Student: A solid deposition precursor sits in a vessel, and we pump in a carrier gas at fixed temperature. The claim is that the partial pressure of the precursor rises above its saturation pressure. I don't accept it. By Dalton's law, each gas behaves as though the other were absent.

Lecturer: Dalton's law takes the molecules to have no interaction. Let us put interaction into a model small enough to solve in closed form, and then see which of its results carry over to a general gas. Call the precursor 1 and the carrier 2. The temperature T is fixed, the molecules obey classical statistics, and y₁ and y₂ are the mole fractions in the gas. Chemical potentials are per mole, and R = N_A k.

Divide the gas volume V into M equal cells of volume v/N_A each, so that v is the volume of a mole of cells. Molecules in different cells do not interact. A cell holds zero, one or two molecules, which move freely inside it. Two molecules of species i and j in the same cell have the energy −εᵢⱼ/N_A, and hence the Boltzmann factor wᵢⱼ = exp(εᵢⱼ/RT), with w₁₂ = w₂₁. A positive εᵢⱼ means attraction.

Student: Why two per cell? One would be smaller.

Lecturer: With room for one, every pair is forbidden to share a cell. That is the case wᵢⱼ = 0, and it cannot tell a 1–2 pair from a 2–2 pair. Two is the least capacity that can. A cell then has six possible contents: nothing, a 1, a 2, or one of the pairs 11, 12 and 22.

Define the activity aᵢ as exp(μᵢ/RT) times the partition function of one molecule of species i in one cell, internal states included. The grand partition function of a cell is

ξ = 1 + a₁ + a₂ + ½w₁₁a₁² + w₁₂a₁a₂ + ½w₂₂a₂².  (1)

The halves are the 1/2! for two identical molecules. The cells are independent, so the whole gas has Ξ = ξᴹ, and pV = kT ln Ξ. Write P = pv/RT for the reduced pressure and nᵢ for the mean number of molecules i in a cell. Then

P = ln ξ,  nᵢ = aᵢ ∂P/∂aᵢ = aᵢ(1 + Σⱼ wᵢⱼaⱼ)/ξ.  (2)

With n = n₁ + n₂, the molar density is ρ = n/v, the mole fractions are yᵢ = nᵢ/n, and the compressibility factor is Z = p/ρRT = P/n.

Student: That gives everything in terms of activities, but I control the pressure. Where is the closed form?

Lecturer: Put a₁ = st and a₂ = (1 − s)t, with s between 0 and 1, and let W = w₁₁s² + 2w₁₂s(1 − s) + w₂₂(1 − s)². The condition ξ = exp P becomes the quadratic 1 + t + ½Wt² = exp P. Its positive root is

t = A(W, P) = 2(exp P − 1)/{1 + √[1 + 2(exp P − 1)W]},  (3)

and (2) gives the composition,

y₁ = a₁(1 + w₁₁a₁ + w₁₂a₂)/(a₁ + a₂ + w₁₁a₁² + 2w₁₂a₁a₂ + w₂₂a₂²).  (4)

As s runs from 0 to 1 at fixed pressure, y₁ runs from 0 to 1, so we have every mixture. The pure gas i has the activity aᵢ° = A(wᵢᵢ, P).

Student: I see no virial coefficient in that. And if I had to guess the second virial coefficient of the mixture, I would take y₁B₁₁ + y₂B₂₂.

Lecturer: Expand ln ξ to second order in the activities. The logarithm subtracts ½(a₁ + a₂)² from the pair terms of (1). With bᵢⱼ = (1 − wᵢⱼ)/2, and with double sums running over both orders of i and j,

P = Σᵢ aᵢ − Σᵢⱼ bᵢⱼaᵢaⱼ + O(a³).  (5)

Differentiation gives nᵢ = aᵢ(1 − 2Σⱼ bᵢⱼaⱼ) + O(a³), whose inverse is aᵢ = nᵢ(1 + 2Σⱼ bᵢⱼnⱼ) + O(n³). Put this back into (5). The first sum contributes twice the quadratic term and the second removes it once, leaving P = n + Σᵢⱼ bᵢⱼnᵢnⱼ + O(n³). Dividing by n,

Z = 1 + Bρ + O(ρ²),  B = Σᵢⱼ yᵢyⱼBᵢⱼ = y₁²B₁₁ + 2y₁y₂B₁₂ + y₂²B₂₂,  (6)

where, in this model,

Bᵢⱼ = vbᵢⱼ = (v/2)(1 − wᵢⱼ).  (7)

Equation (6) is the virial mixing rule. To compare it with your guess, define δ = 2B₁₂ − B₁₁ − B₂₂. Since y₁ + y₂ = 1, the rule reads B = y₁B₁₁ + y₂B₂₂ + y₁y₂δ. Your guess misses the last term.

Student: You threw away the cubic terms, so the mixing rule is an approximation.

Lecturer: Cutting off the series for Z is an approximation. The rule for its coefficient B is exact, because a term of third order in the activities is of third or higher order in the densities and cannot change the coefficient of n² in P. For the same reason, our ban on a third molecule in a cell has no effect on B.

Student: It could still be an accident of the cells. Molecules in a continuous space don't know about your partitions.

Lecturer: Then take any classical gas of rigid molecules with pair energies uᵢⱼ of short range, dilute enough for the activity series to converge. Let zᵢ be the activity per unit volume, which in the model is N_A aᵢ/v. The states with zero, one and two molecules give

Ξ = 1 + VΣᵢ zᵢ + ½Σᵢⱼ zᵢzⱼ ∬ exp(−uᵢⱼ/kT) d³r d³r′ + O(z³),

with an average over orientations understood. Taking the logarithm subtracts ½V²(Σᵢ zᵢ)², which puts a −1 inside each integral. In the limit of large V, define

Bᵢⱼ = −½(N_A/V) ∬ [exp(−uᵢⱼ/kT) − 1] d³r d³r′.  (8)

Then pV = kT ln Ξ turns into (5), with bᵢⱼ = Bᵢⱼ/v and with v now any reference volume. The steps from (5) to (6) used nothing else about the cells, so the mixing rule holds for this gas too.

You can also apply (8) to the model. The bracket is wᵢⱼ − 1 when both molecules are in the same cell and zero otherwise. The double integral is therefore V(v/N_A)(wᵢⱼ − 1), and you recover (7).

Student: Fine. But equilibrium with the solid is set by the chemical potential of one component, and B describes the whole mixture.

Lecturer: So we need the fugacity of a component, fᵢ = aᵢRT/v, which is proportional to exp(μᵢ/RT). Without interactions and without a limit on occupation, ξ would be exp(a₁ + a₂), and fᵢ would equal the partial pressure yᵢp. The fugacity coefficient measures the departure from that:

φᵢ = fᵢ/(yᵢp) = aᵢ/(yᵢP).

We have already found aᵢ = yᵢn(1 + 2ρΣⱼ yⱼBᵢⱼ + …) and P = n(1 + Bρ + …). Divide the first by yᵢ times the second, take the logarithm, and replace ρ by p/RT, which changes the result at second order:

ln φᵢ = (2Σⱼ yⱼBᵢⱼ − B)p/RT + O(p²).  (9)

This too follows from (5), so it holds for the general gas. For two components it becomes, to first order,

ln φ₁ = (B₁₁ + y₂²δ)p/RT,  ln φ₂ = (B₂₂ + y₁²δ)p/RT.  (10)

Student: Then δ must also be what makes the mixture nonideal.

Lecturer: At this order, yes. The molar excess Gibbs energy is the Gibbs energy of the mixture minus that of an ideal mixture of the two pure gases at the same T and p. In that ideal mixture the activities would be yᵢaᵢ°, so

Gᴱ = RT Σᵢ yᵢ ln[aᵢ/(yᵢaᵢ°)] = RT Σᵢ yᵢ ln(φᵢ/φᵢ°).  (11)

The pure gases have ln φᵢ° = Bᵢᵢp/RT to first order. Inserting (10) leaves (y₁y₂² + y₂y₁²)δp, that is,

Gᴱ = y₁y₂(2B₁₂ − B₁₁ − B₂₂)p + O(p²).  (12)

Student: Then I can remove the excess by making the unlike attraction the average of the like ones, ε₁₂ = (ε₁₁ + ε₂₂)/2.

Lecturer: No, because (7) is linear in the Boltzmann factors, and these are not linear in the energies. It gives δ = (v/2)(w₁₁ + w₂₂ − 2w₁₂). Your choice makes w₁₂ = √(w₁₁w₂₂), so δ = (v/2)(√w₁₁ − √w₂₂)², which is positive unless ε₁₁ = ε₂₂.

Let us use your choice for the numbers. Take T = 320 K, an assumed cell volume v = 200 cm³/mol, and assumed energies ε₁₁ = 8 kJ/mol, ε₁₂ = 5 kJ/mol and ε₂₂ = 2 kJ/mol. For the solid, assume a molar volume v_c = 100 cm³/mol and a saturation pressure p_sat = 100 Pa. All the results belong to this model precursor and model carrier. Equation (7) gives

w₁₁ = 20.2,  B₁₁ = -1922 cm³/mol,
w₁₂ = 6.55,  B₁₂ = -555 cm³/mol,
w₂₂ = 2.12,  B₂₂ = -112 cm³/mol,

and δ = 925 cm³/mol.

Evaluate the excess at p = p_sat, where the pure vapour is still stable against the solid. For s = ½, equations (3) and (4) give y₁ = 0.50002. The closed form (11) then gives Gᴱ = 0.023110 J/mol, and the first-order law (12) gives 0.023115 J/mol.

Student: So far the solid has done nothing. Bring it into contact with the gas.

Lecturer: Take it to be pure and incompressible, with no carrier dissolved in it. At fixed temperature its chemical potential obeys dμ = v_c dp. At p_sat it is in equilibrium with its pure vapour, whose activity is a_sat = A(w₁₁, P_sat), with P_sat = p_sat v/RT. Equality of the chemical potentials at a higher total pressure p therefore requires

a₁ = a_sat exp[v_c(p − p_sat)/RT].  (13)

The exponential is the Poynting factor. With a₁ fixed, ξ = exp P is a quadratic for a₂. Put h = 1 + w₁₂a₁ and D = exp P − 1 − a₁ − ½w₁₁a₁². For D > 0 the positive root is

a₂ = [√(h² + 2w₂₂D) − h]/w₂₂.  (14)

Now (4) gives y₁, and with it the enhancement factor

E = y₁p/p_sat.

Your claim at the start was E = 1. Equations (13), (14) and (4) give the model's value with no expansion.

Student: They give it, but I can't read anything from them.

Lecturer: Then make the vapour dilute, by letting p_sat tend to zero at fixed p. In that limit a_sat/P_sat tends to 1, and a₂ tends to the activity of the pure carrier, a = A(w₂₂, P). Keeping the terms of (4) that are linear in a₁ gives y₁ = a₁(1 + w₁₂a)/[a(1 + w₂₂a)]. The pure carrier has Z = P exp P/[a(1 + w₂₂a)] by (2), so the result can be arranged as three factors:

E = exp(v_c p/RT) × [(1 + w₁₂a) exp(−P)] × Z.  (15)

The first is the Poynting factor: pressure on the solid raises the activity of the vapour. The second is n₁/a₁, the number of precursor molecules per cell at unit activity. Its term 1 is the precursor alone in a cell, its term w₁₂a is the precursor with a carrier molecule, and exp(−P) is the normalisation 1/ξ. The third converts a concentration into a partial pressure, since y₁p = ρ₁RTZ with ρ₁ = n₁/v.

At low pressure a = P + O(P²). The logarithms of the three factors are then v_c p/RT, (w₁₂ − 1)P = −2B₁₂p/RT, and B₂₂p/RT. Their sum is

ln E = Kp/RT + O(p²),  K = v_c − 2B₁₂ + B₂₂.  (16)

Student: The plus sign on B₂₂ looks wrong. Attraction is supposed to help, yet a negative B₂₂ lowers E.

Lecturer: Attraction between precursor and carrier helps, through −2B₁₂. Attraction between carrier molecules packs more carrier into the vessel at the same pressure, and that dilutes a given concentration of precursor. If we set ε₁₂ = 0 and kept the other parameters, K would be v_c + B₂₂ = -12 cm³/mol, and in the dilute limit E would start out below 1. With the assumed ε₁₂ we have K = 1098 cm³/mol.

Student: And B₁₁, the largest of the three in magnitude, has disappeared. Does that happen in the general gas as well, or did your limit hide something?

Lecturer: We can do the general case without the limit. In terms of fugacities, (13) reads

y₁φ₁p = φ_sat p_sat exp[v_c(p − p_sat)/RT],

where φ_sat belongs to the pure saturated vapour. Insert ln φ_sat = B₁₁p_sat/RT and take ln φ₁ from (10). To first order in the pressures,

ln E = [(v_c − B₁₁)(p − p_sat) − y₂²δp]/RT.  (17)

This vanishes at p = p_sat, where y₂ = 0, as the definition of E requires. Now use K = v_c − B₁₁ − δ, together with 1 − y₂² = y₁(2 − y₁) and y₁p = Ep_sat. Equation (17) becomes

ln E = Kp/RT + [(2 − y₁)Eδ − v_c + B₁₁]p_sat/RT.  (18)

All the dependence on B₁₁ sits in the second term, which carries the factor p_sat. A dilute precursor molecule has carrier molecules for partners, and 1–1 pairs drop out with p_sat. So the general gas obeys (16) too. The condition "p much greater than p_sat" means that |K|p must be large compared with p_sat times the magnitude of the bracket in (18).

Student: Then show me the comparison, up to a few megapascals.

Lecturer: Here y₁, E and ln E come from the closed form (13), (14) and (4), and the last column is the general first-order law (16).

p in MPa | y₁ | E | ln E | Kp/RT
0.01 | 0.0100 | 1.004 | 0.00411 | 0.00413
0.1 | 0.00104 | 1.041 | 0.0400 | 0.0413
1 | 1.38 × 10⁻⁴ | 1.376 | 0.319 | 0.413
2 | 8.50 × 10⁻⁵ | 1.701 | 0.531 | 0.825
3 | 6.65 × 10⁻⁵ | 1.994 | 0.690 | 1.24

At 2 MPa the three factors of (15) are 1.078 for the compression of the solid, 1.656 for the concentration and 0.9530 for the carrier's Z. The concentration factor, which contains the unlike attraction, is the largest.

Student: The last two columns agree within one percent in the first row, but the first-order law overshoots in every row. At 2 MPa it predicts E = 2.28, against 1.70. Is the vapour not dilute enough?

Lecturer: In every row the dilute form (15) and the full closed form give values of E that differ by less than one part in a thousand. From 0.1 MPa up, the overshoot comes almost entirely from the higher powers of p, and in the model we can calculate them. Expanding (3) for the pure carrier gives

a = P + ½(1 − w₂₂)P² + (w₂₂²/2 − w₂₂/2 + 1/6)P³ + O(P⁴).

The logarithm of (15) is (v_c/v)P + ln(P/a) + ln(1 + w₁₂a) − ln(1 + w₂₂a). Inserting the series and collecting powers,

ln E = k₁P + k₂P² + O(P³),  (19)

k₁ = v_c/v + w₁₂ − (1 + w₂₂)/2 = K/v,

k₂ = −½w₁₂(w₁₂ + w₂₂ − 1) + (15w₂₂² − 6w₂₂ − 1)/24.

Our parameters give k₁ = 5.49 and k₂ = −22.9. In the dilute limit, the negative k₂ accounts for the overshoot at low pressure. Its largest contribution is −w₁₂²/2, from the logarithm of 1 + w₁₂a. A precursor molecule in a cell can have one partner at most, so that factor grows linearly with a, whereas exponentiating (16) would make it grow exponentially.

The second term of (19) reaches a tenth of the first at p = (RT/v)k₁/(10|k₂|) = 0.319 MPa. There the first-order law exceeds the logarithm of (15) by 9.8 percent.

Student: Then I will keep adding terms until the series works at 2 MPa.

Lecturer: It will not converge there. Regard (15) as a function of P and follow it to negative values. Because w₁₂ > w₂₂, the activity a reaches −1/w₁₂ while the square root in (3), which equals 1 + w₂₂a, is still positive. This happens at

P* = ln[1 − 1/w₁₂ + w₂₂/(2w₁₂²)] = −0.137.

At that point 1 + w₁₂a vanishes and ln E is singular. A power series cannot converge beyond a singularity of its function, so the radius of convergence of (19) is at most |P*|. That corresponds to 1.82 MPa. The last two rows of the table lie beyond it, and for them the series (19) cannot be used.

How far do the first terms of the series follow the closed form? Plot ln E against p for our parameters, at T = 320 K and p_sat = 100 Pa, with a vertical line at 1.82 MPa, beyond which (19) cannot converge. The three curves start together, but well before that line the first-order law runs too high and the two terms of (19) fall too low; their sum then passes through a maximum, while the closed form keeps rising over the range shown.

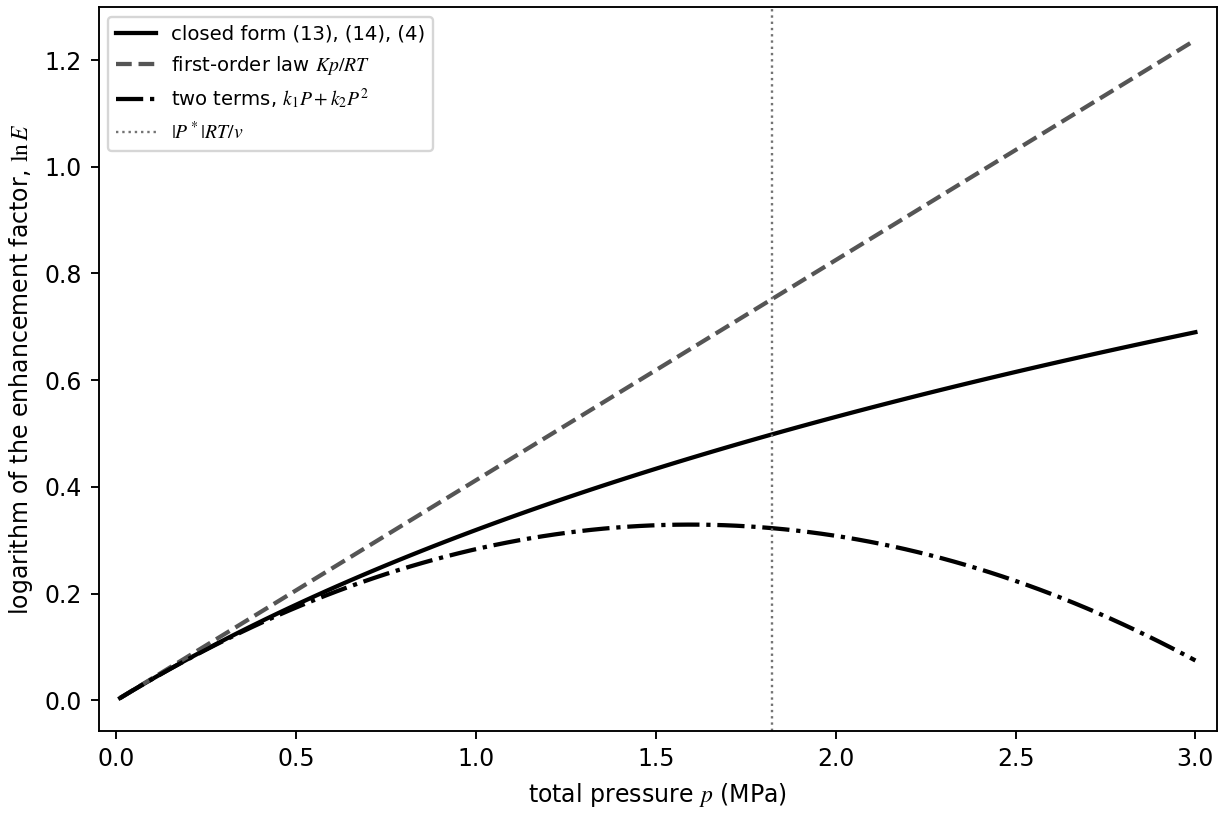

Student: Could I at least take k₂ over to the general gas, by using (7) to rewrite it in terms of the Bᵢⱼ?

Lecturer: No, and the model supplies the counterexample. Set every εᵢⱼ to zero. Then wᵢⱼ = 1, all three Bᵢⱼ vanish, and k₂ = −1/6, so the dilute vapour has

ln E = v_c p/RT − (vp/RT)²/6 + O(p³).

An ideal gas over the same solid also has all Bᵢⱼ equal to zero, but it has ln E = v_c p/RT with no quadratic term. The two gases share their second virial coefficients and differ at order p², because one of them forbids three molecules in a cell and the other does not. The Bᵢⱼ therefore do not determine that order.

Student: So the table at a few megapascals, k₂ and the singularity belong to the cells. What belongs to every gas that meets the premises of (8)?

Lecturer: Everything that follows from (5). The coefficient B is the quadratic form (6) in the mole fractions. The first-order terms of ln φᵢ and Gᴱ are (9) and (12). And over a pure incompressible solid, with the dilute limit taken first, ln E starts from zero with the slope (v_c − 2B₁₂ + B₂₂)/RT as a function of pressure.